\section*{Propagation loss and the uniform waveguide Bragg grating}

A uniform, lossless waveguide Bragg grating with coupling $\kappa$ and length $L$ has the peak power reflectivity $R_0$ and the spacing $\Delta\lambda_0$ between its first two nulls:
\begin{equation}
R_0=\tanh^2(\kappa L),\qquad
\Delta\lambda_0=\frac{\lambda_B^2}{\pi n_g}\sqrt{\kappa^2+\frac{\pi^2}{L^2}} .
\label{eq:lossless}
\end{equation}
Here $\lambda_B$ is the vacuum wavelength at the Bragg condition and $n_g$ is the group index. This section drops the word ``lossless''. The peak then falls in first order in the loss, the nulls fill in, and the spacing changes in second order.

\subsection*{Premises and conventions}

Fields vary in time as $e^{-i\omega t}$. Near the first-order Bragg condition two guided waves are retained, a forward wave $A(z)e^{i\pi z/\Lambda}$ and a backward wave $B(z)e^{-i\pi z/\Lambda}$, where $\Lambda$ is the period. The amplitudes are normalised so that $|A|^2$ and $|B|^2$ are powers. The mode has the real propagation constant $\beta$, and the detuning is $\delta=\beta-\pi/\Lambda$.

The coupling $\kappa$ is real and positive, as for an index grating with a suitable choice of the origin of $z$. The loss is uniform along the grating. Its coefficient $\alpha$ refers to power, so each amplitude decays at the rate $a=\alpha/2$ along its own direction of travel. No light enters from the far end, and the ends of the grating add no reflection of their own.

\subsection*{Where the assumption enters}

With the combined parameter
\begin{equation}
s=a-i\delta=-i(\delta+ia),
\label{eq:s}
\end{equation}
the coupled equations are
\begin{equation}
\frac{dA}{dz}=-sA+i\kappa B,\qquad
\frac{dB}{dz}=sB-i\kappa A .
\label{eq:cme}
\end{equation}
The square of the coefficient matrix is $\gamma^2$ times the unit matrix, with $\gamma^2=\kappa^2+s^2$. Its exponential over the length $L$ is therefore $\cosh(\gamma L)$ times the unit matrix plus $\sinh(\gamma L)/\gamma$ times the coefficient matrix. The condition $B(L)=0$ then fixes the amplitude reflection $r=B(0)/A(0)$:
\begin{equation}
r=\frac{i\kappa\sinh(\gamma L)}{\gamma\cosh(\gamma L)+s\sinh(\gamma L)}
=\frac{i\kappa u}{1+su},\qquad u=\frac{\tanh(\gamma L)}{\gamma}.
\label{eq:r}
\end{equation}

Equation~\eqref{eq:r} holds with and without loss. The lossless assumption enters when $a$ is set to zero in Eq.~\eqref{eq:s}, and it acts in two places.

\begin{itemize}
\item At the centre, $\delta=0$ gives $s=0$ and $\gamma=\kappa$. Then $r=i\tanh(\kappa L)$, which is the first part of Eq.~\eqref{eq:lossless}.
\item Away from the centre, $r$ vanishes when $\gamma L=i\pi m$ with a nonzero integer $m$. The case $m=0$ is excluded because $u$ tends to $L$ there. For $a=0$ the first zeros lie at the real detunings $\pm\delta_1$, with
\end{itemize}
\begin{equation}
\delta_1=\sqrt{\kappa^2+\frac{\pi^2}{L^2}} .
\label{eq:d1}
\end{equation}
Linear dispersion over the band gives $\delta=-2\pi n_g(\lambda-\lambda_B)/\lambda_B^2$. The detuning interval $2\delta_1$ then becomes the spacing in Eq.~\eqref{eq:lossless}.

\subsection*{First correction to the peak}

With loss, the centre of the band has $s=a$ and $\gamma=\sqrt{\kappa^2+a^2}$. The change of $\gamma$ is of second order in $a$, so the first-order change comes from the denominator of Eq.~\eqref{eq:r}:
\begin{equation}
|r|=\frac{\tanh(\kappa L)}{1+(a/\kappa)\tanh(\kappa L)}+O(a^2).
\end{equation}
Squaring and inserting $a=\alpha/2$ gives the corrected peak reflectivity:
\begin{equation}
R_{\rm peak}=\tanh^2(\kappa L)\left[1-\frac{\alpha}{\kappa}\tanh(\kappa L)\right]+O(\alpha^2).
\label{eq:peak}
\end{equation}

A power balance gives the same bracket a physical meaning. From Eq.~\eqref{eq:cme}, the net forward power obeys
\begin{equation}
\frac{d}{dz}\left(|A|^2-|B|^2\right)=-\alpha\left(|A|^2+|B|^2\right).
\end{equation}
To first order in $\alpha$, the right side may use the lossless fields at the centre. For unit input these are $A=\cosh[\kappa(L-z)]/\cosh(\kappa L)$ and $B=i\sinh[\kappa(L-z)]/\cosh(\kappa L)$. The absorbed fraction of the input is
\begin{equation}
P_{\rm abs}=\alpha\int_0^L\frac{\cosh[2\kappa(L-z)]}{\cosh^2(\kappa L)}\,dz
=\frac{\alpha}{\kappa}\tanh(\kappa L).
\label{eq:abs}
\end{equation}
The light is thus attenuated as if it had travelled the length $\tanh(\kappa L)/\kappa$ once. This length is shorter than $L$, because $\tanh x<x$ for positive $x$.

\subsection*{First correction to the nulls}

Equation~\eqref{eq:s} shows that loss replaces $\delta$ by $\delta+ia$. The zeros of $r$ move to $\delta=\pm\delta_1-ia$, off the real axis, so a real wavelength scan meets minima of finite depth. Their positions follow from an expansion around $\delta_1$.

Let $\delta=\delta_1+x$ and $\zeta=x+ia$. In the lossless function, $u=\tan(qL)/q$ with $q=\sqrt{\delta^2-\kappa^2}$, and $q=\pi/L$ at the null. Expanding $q$, the tangent and $1/q$ to second order in $\zeta$ gives
\begin{equation}
u=\frac{\delta_1L^3}{\pi^2}\left(\zeta-p\,\zeta^2\right)+O(\zeta^3),\qquad
p=\frac{L^2(\kappa^2+2\delta_1^2)}{2\pi^2\delta_1}.
\end{equation}
Near the null, Eq.~\eqref{eq:r} reads $r=i\kappa(u+i\delta_1u^2)$ to the same order. Its squared magnitude is
\begin{equation}
|r|^2=\left(\frac{\kappa\delta_1L^3}{\pi^2}\right)^2(x^2+a^2)
\left[1-2px-2ma+\dots\right],\qquad m=\frac{\delta_1^2L^3}{\pi^2}.
\label{eq:near}
\end{equation}
Setting the derivative with respect to $x$ to zero gives $x=pa^2$ to leading order. The term with $m$ changes the depth but shifts the minimum in third order only. The floor of the former null is therefore
\begin{equation}
R_{\rm min}=\left(\frac{\kappa\delta_1L^3\alpha}{2\pi^2}\right)^2+O(\alpha^3).
\label{eq:floor}
\end{equation}
The reflectivity is even in $\delta$, so the other minimum moves outward by the same amount. The spacing between the minima is
\begin{equation}
\Delta\lambda=\Delta\lambda_0\left[1+\frac{\alpha^2L^2(\kappa^2+2\delta_1^2)}{8\pi^2\delta_1^2}\right]+O(\alpha^3).
\label{eq:width}
\end{equation}

\subsection*{Size in a shallow-etched silicon rib grating}

Take a model rib grating with $\kappa=$ 15 cm$^{-1}$, $L=$ 1 mm and $\lambda_B=$ 1550 nm. The group index is assumed to be 3.8, and the propagation loss is assumed to be 2 dB/cm. A loss of $\mathcal{A}$ in dB per unit length corresponds to $\alpha=\mathcal{A}\ln(10)/10$, which gives $\alpha=$ 0.461 cm$^{-1}$. The numbers below belong to this model.

\begin{itemize}
\item \textbf{Peak.} The lossless value is $R_0=$ 0.8193. Equation~\eqref{eq:peak} lowers it by 2.78\% of itself, to 0.7965. Equation~\eqref{eq:r}, evaluated without expansion, gives 0.7969.
\item \textbf{Nulls.} The reflectivity floor from Eq.~\eqref{eq:floor} is 1.48 × 10⁻⁴, or -38.3 dB relative to the input, where the lossless formula gives zero.
\item \textbf{Spacing.} The lossless spacing is 0.701 nm. Equation~\eqref{eq:width} widens it by the fraction 5.87 × 10⁻⁵, which is 4.11 × 10⁻⁵ nm.
\end{itemize}

The relative correction to the peak is thus larger than the relative correction to the spacing. The table repeats the peak calculation for other couplings at the same length and loss.

\begin{center}
\begin{tabular}{cccc}
\hline
$\kappa$ (cm$^{-1}$) & Lossless & First order, Eq.~\eqref{eq:peak} & Unexpanded, Eq.~\eqref{eq:r}\\
\hline
5 & 0.2136 & 0.2045 & 0.2047\\
10 & 0.5800 & 0.5597 & 0.5601\\
15 & 0.8193 & 0.7965 & 0.7969\\
\hline
\end{tabular}
\end{center}

The correction can be bounded for every coupling below 20 cm$^{-1}$. Its relative size is $\alpha L\,\tanh(\kappa L)/(\kappa L)$. The function $\tanh(x)/x$ decreases for positive $x$, because its derivative has the sign of $x-\sinh x\cosh x$, which is negative. At this length and loss, the first-order relative reduction therefore lies between 2.22\%, reached at the upper limit of $\kappa$, and $\alpha L=$ 4.61\%, approached as $\kappa$ tends to zero.

\subsection*{Consequence for a reflectivity target}

The lossless formula tends to unit reflectivity as the grating is lengthened. With loss, Eq.~\eqref{eq:r} at the centre can be written as
\begin{equation}
|r|=\frac{\kappa}{\gamma\coth(\gamma L)+a},\qquad \gamma=\sqrt{\kappa^2+a^2}.
\end{equation}
This still rises with $L$, but towards a ceiling below one:
\begin{equation}
R_\infty=\left(\frac{\sqrt{\kappa^2+a^2}-a}{\kappa}\right)^2
=1-\frac{\alpha}{\kappa}+O(\alpha^2).
\label{eq:ceiling}
\end{equation}
For the model grating the ceiling is 0.9698. A target of 0.99 is out of reach at any length, although the lossless formula would assign it the length 2.00 mm.

Without loss, the peak reflectivity crosses the target as the grating is lengthened, whereas with loss it levels off at the ceiling below the target. The figure shows both cases against $L$, the second from Eq.~\eqref{eq:r} without expansion, for $\kappa=$ 15 cm$^{-1}$ and a propagation loss of 2 dB/cm.

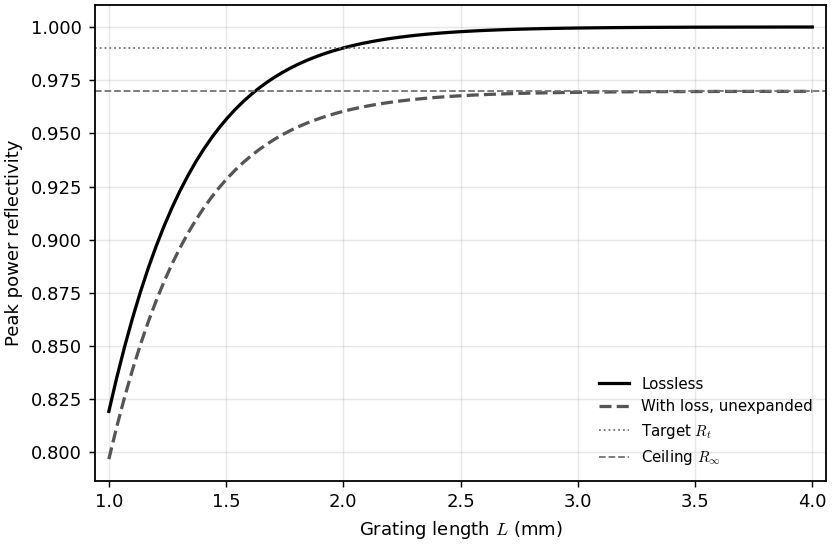

Solving Eq.~\eqref{eq:ceiling} for the loss gives the condition under which a target $R_t$ can be met with a finite length:
\begin{equation}
\alpha<\kappa\,\frac{1-R_t}{\sqrt{R_t}} .
\label{eq:rule}
\end{equation}
For this coupling and target, the propagation loss must be below 0.655 dB/cm. If the loss cannot be lowered, Eq.~\eqref{eq:rule} gives the smallest coupling instead: $\kappa$ must exceed 45.8 cm$^{-1}$. Since this is above 20 cm$^{-1}$, the target cannot be met in the stated coupling range at the assumed loss.